# Brown-Zak fermions and their Landau fans in a two-component model

Take a graphene sheet under a gate patterned as a square array of period $a=$ 40 nm, with cell area $S=a^2$. A perpendicular magnetic field $B$ puts

$$\phi=\frac{B}{B_0},\qquad B_0=\frac{h}{eS}$$

flux quanta $h/e$ through each cell. For this period $B_0=$ 2.58 T.

The statement to be shown concerns fields near $\phi=p/q$, with $p$ and $q$ coprime:

- Carriers move as Bloch particles in the residual field $B_{\rm eff}=B-(p/q)B_0$, and their trajectories are straight at $B_{\rm eff}=0$.
- Conductivity maxima at $p=1$ are periodic in $1/B$ with frequency $B_0$, whatever the density.
- Each mini Landau level holds $q\,e|B_{\rm eff}|/h$ states per area and flavour, so neighbouring fan lines differ in slope by $q\,e/h$.

A flavour is one spin and valley component. Flavours are taken as identical and uncoupled.

## The model

The model keeps one orbital per superlattice cell and one hopping energy, assumed to be $t=$ 5 meV. Its energies belong to the model, not to a particular graphene device. The electron charge is $-e$, and the kinetic momentum is $\boldsymbol\Pi=\mathbf p+e\mathbf A$. Let $U$ and $V$ be the hops by one period along $x$ and $y$. Then

$$H=-t\,(U+U^\dagger+V+V^\dagger),\qquad UV=e^{2\pi i\phi}\,VU .$$

The phase is the magnetic flux through the cell enclosed by the hops.

## Step 1: split the flux

Write $\phi=p/q+\delta$, so that $B_{\rm eff}=\delta B_0$. Factor the hops as

$$U=e^{iK_x}X,\qquad V=e^{iK_y}Z,$$

where $X$ and $Z$ are $q\times q$ matrices that commute with $K_x$ and $K_y$, and

$$XZ=e^{2\pi ip/q}ZX,\qquad [K_x,K_y]=-2\pi i\delta .$$

The matrices supply the phase $2\pi p/q$ and the operators $K$ supply $2\pi\delta$. Together they give the required $2\pi\phi$. Constant shifts of $K_x$ and $K_y$ reach every Bloch phase, so the factored form has the same energy spectrum as the lattice.

With $\boldsymbol\Pi_{\rm eff}=\hbar\mathbf K/a$ the commutator becomes

$$[\Pi_{{\rm eff},x},\Pi_{{\rm eff},y}]=-i\hbar e\,\delta B_0=-i\hbar eB_{\rm eff}.$$

This is the commutator of an electron in the field $B_{\rm eff}$. The rational part of the flux has moved into the matrices, which define the minibands. No small-field approximation has been made.

For $p/q=1/2$ two components suffice, with the Pauli matrices $X=\sigma_x$ and $Z=\sigma_z$:

$$H=-2t\,(\sigma_x\cos K_x+\sigma_z\cos K_y).$$

## Step 2: zero residual field

At $\delta=0$ the two $K$ operators commute and can be replaced by numbers $k_x,k_y$. Since $\sigma_x$ and $\sigma_z$ anticommute, squaring $H$ gives

$$E_\pm=\pm2t\sqrt{\cos^2k_x+\cos^2k_y}.$$

Both $K$ operators commute with $H$, so $k_x$ and $k_y$ are conserved. A wave packet in the upper miniband therefore has the constant velocity

$$v_x=\frac a\hbar\frac{\partial E_+}{\partial k_x}
=-\frac{at}{\hbar}\frac{\sin2k_x}{\sqrt{\cos^2k_x+\cos^2k_y}},$$

and $v_y$ follows by exchanging $x$ and $y$. Its trajectory is a straight line, although the applied field is $B_0/2=$ 1.29 T. At $k_x=k_y=\pi/4$ the packet moves along the cell diagonal with speed $\sqrt2\,at/\hbar=$ 430 km/s.

## Step 3: conductivity maxima

For a nonzero residual field, the commutator gives the Lorentz equation $\hbar\dot{\mathbf k}/a=-e\,\mathbf v\times\mathbf B_{\rm eff}$, where $\mathbf k$ is dimensionless. Consider a partly filled miniband with a circular Fermi line of radius $k_F/a$ and speed $v_F$. The velocity turns at the rate

$$\omega=\frac{e|B_{\rm eff}|v_Fa}{\hbar k_F}.$$

Assume a constant relaxation time $\tau$ and Landau levels that are not resolved. The longitudinal conductivity is then the decaying velocity correlation:

$$\sigma_{xx}=\frac{\sigma_0}{\tau}\int_0^\infty e^{-s/\tau}\cos(\omega s)\,ds
=\frac{\sigma_0}{1+\omega^2\tau^2}.$$

With $\sigma_0$, $\tau$ and $v_F/k_F$ held fixed across the peak, the maximum lies at $B_{\rm eff}=0$. Density enters the height through $\sigma_0$ and the width through $v_F/k_F$. The position depends on cell area and flux fraction.

The same premises applied near each fraction with $p=1$ give maxima at

$$B_q=\frac{B_0}{q},\qquad \frac1{B_q}=\frac q{B_0},\qquad
\frac1{B_{q+1}}-\frac1{B_q}=\frac1{B_0}.$$

The frequency in $1/B$ is therefore $B_0$.

| $q$ | $B_q$ (T) | $1/B_q$ (1/T) |
|---:|---:|---:|
| 1 | 2.58 | 0.387 |
| 2 | 1.29 | 0.774 |
| 3 | 0.862 | 1.16 |
| 4 | 0.646 | 1.55 |

## Step 4: count the states in a mini Landau level

In one pocket of a miniband, the two coordinates of the orbit centre have a commutator of magnitude $\hbar/(e|B_{\rm eff}|)$. One state thus occupies the area $h/(e|B_{\rm eff}|)$, and one pocket contributes $e|B_{\rm eff}|/h$ states per area.

The number of pockets follows from the matrices. The relation $XZX^{-1}=e^{2\pi ip/q}Z$ shows that replacing $k_y$ by $k_y+2\pi p/q$ leaves the energies unchanged. The magnetic Brillouin zone can be chosen with width $2\pi/q$ in $k_x$ and $2\pi$ in $k_y$. It therefore contains $q$ distinct copies of each pocket. If these are the pockets at the energy considered, their combined level holds

$$n_L=q\,\frac{e|B_{\rm eff}|}{h},\qquad n_LS=q|\delta| .$$

In the two-component model the minibands touch at $(\pi/2,\pi/2)$ and $(\pi/2,3\pi/2)$. These are the two expected copies.

The level energies near these points also have a closed form. Put $K_x=\pi/2+\kappa_x$ and $K_y=\pi/2+\kappa_y$, and keep first order in $\kappa$:

$$H\simeq2t(\sigma_x\kappa_x+\sigma_z\kappa_y),$$

$$H^2\simeq4t^2\left(\kappa_x^2+\kappa_y^2-2\pi\delta\,\sigma_y\right).$$

The operator $\kappa_x^2+\kappa_y^2$ is an oscillator with eigenvalues $2\pi|\delta|(2\nu+1)$, where $\nu=0,1,2,\ldots$ The $\sigma_y$ term shifts them by $\pm2\pi|\delta|$. Hence

$$E_N=\pm4t\sqrt{\pi|\delta|N},\qquad N=0,1,2,\ldots$$

The second touching point gives the same energies.

For a numerical comparison take $\phi=m/(2m+1)$ with $m=$ 30, so $|\delta|=1/[2(2m+1)]$. The lattice Hamiltonian at zero Bloch phases is a matrix with 61 eigenvalues, one from each band. The first eigenvalue above the middle one is 0.634 $t$. The formula for $E_1$ gives 0.642 $t$, a relative difference of 1.3 %. Each band holds $1/(2m+1)=2|\delta|$ states per cell, as the pocket count requires.

The energy in units of $t$ is plotted against the level index $N$ for the middle eigenvalue and the eight above it, with $m=$ 30 and zero Bloch phases held fixed. The lattice eigenvalues follow the square-root formula closely at small $N$ and fall increasingly below it as $N$ grows. At $N=8$ the formula is too high by 11 %.

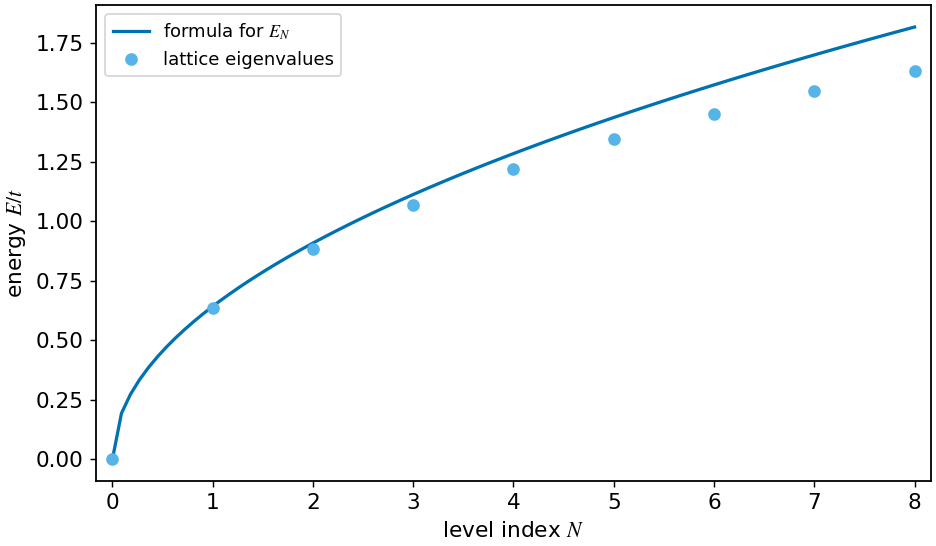

## Step 5: a finite model with exact energies

A larger residual field allows a complete solution with twelve basis states. Set $\phi=1/3$, which lies at $\delta=-1/6$ from $\phi=1/2$. Represent $e^{iK_x}$ by the diagonal $6\times6$ matrix with entries $e^{-i\pi j/3}$, $j=0,\ldots,5$. Represent $e^{iK_y}$ by the cyclic shift $j\to j+1$. Their products with $\sigma_x$ and $\sigma_z$ satisfy $UV=e^{2\pi i/3}VU$.

The twelve energies, in units of $t$ and ascending order, are

$$-1-\sqrt3,\;-\sqrt6,\;-\sqrt6,\;-2,$$
$$1-\sqrt3,\;0,\;0,\;\sqrt3-1,$$
$$2,\;\sqrt6,\;\sqrt6,\;1+\sqrt3 .$$

They can be compared with a direct solution that never mentions flux $1/2$. At flux $1/3$ the lattice has a three-site magnetic cell. The determinant of its Bloch matrix gives

$$E^3-6t^2E+2t^3g=0,\qquad g=\cos3k_x+\cos3k_y,$$

with the three solutions

$$E_j=2\sqrt2\,t\cos\!\left[\frac13\arccos\!\left(-\frac g{2\sqrt2}\right)+\frac{2\pi j}{3}\right],\quad j=0,1,2.$$

The twelve energies are the roots for $g=-2,0,0,2$, the values at which $\cos3k_x$ and $\cos3k_y$ are each $\pm1$. The two descriptions agree exactly.

As $g$ runs from $-2$ to $2$, the middle band extends from $-(\sqrt3-1)t$ to $(\sqrt3-1)t$. The outer bands begin at $\pm2t$. Each of the two gaps is therefore

$$(3-\sqrt3)\,t=\ 6.34\ \text{meV}.$$

Four of the twelve states lie in the middle band, or $1/3$ state per cell. The general count gives $q|\delta|=2\times1/6=1/3$. In device units both equal 2.08 × 10¹⁰ cm$^{-2}$ per flavour.

## Step 6: read the fan slopes

Two neighbouring gaps enclose one mini Landau level, so their densities differ by $q\,e|B_{\rm eff}|/h$. Differentiation with respect to $B$ gives a slope difference of magnitude $q\,e/h$. Its sign changes with that of $B_{\rm eff}$.

For the two-component model, $\sigma_yH\sigma_y=-H$ at every $\delta$. The spectrum is symmetric about zero energy, and the $N=0$ level is centred at half filling. With $n$ the density per flavour counted from the empty model band, the gaps next to this level lie at

$$nS=\frac12-|\delta|\quad\text{and}\quad nS=\frac12+|\delta| .$$

Below flux $1/2$ these lines are $nS=\phi$ and $nS=1-\phi$. Their slopes are $+1$ and $-1$ in units of $e/h$, which differ by $q=2$. At $\phi=1/3$ the lines give fillings $1/3$ and $2/3$, where the three-site solution has its two gaps.

| Quantity | General statement | Model at $\phi=1/3$, seen from $1/2$ |
|---|---|---|
| Residual field | $B-(p/q)B_0$ | $-B_0/6=$ −0.431 T |
| States per cell in one level | $q\lvert\delta\rvert$ | $1/3$ |
| Fillings beside the middle level | $1/2\pm\lvert\delta\rvert$ for $q=2$ | $1/3$ and $2/3$ |
| Slope difference | $q\,e/h$ | $2e/h$ |

For a density map, assume 4 identical flavours that stay unsplit. The total-density slopes near $\phi=1/2$ then step by 1.93 × 10¹¹ cm$^{-2}$ T$^{-1}$. The spacing of the $p=1$ maxima gives the cell area through $S=h/(eB_0)$. The slope step, divided by $e/h$ and by the number of flavours, gives $q$.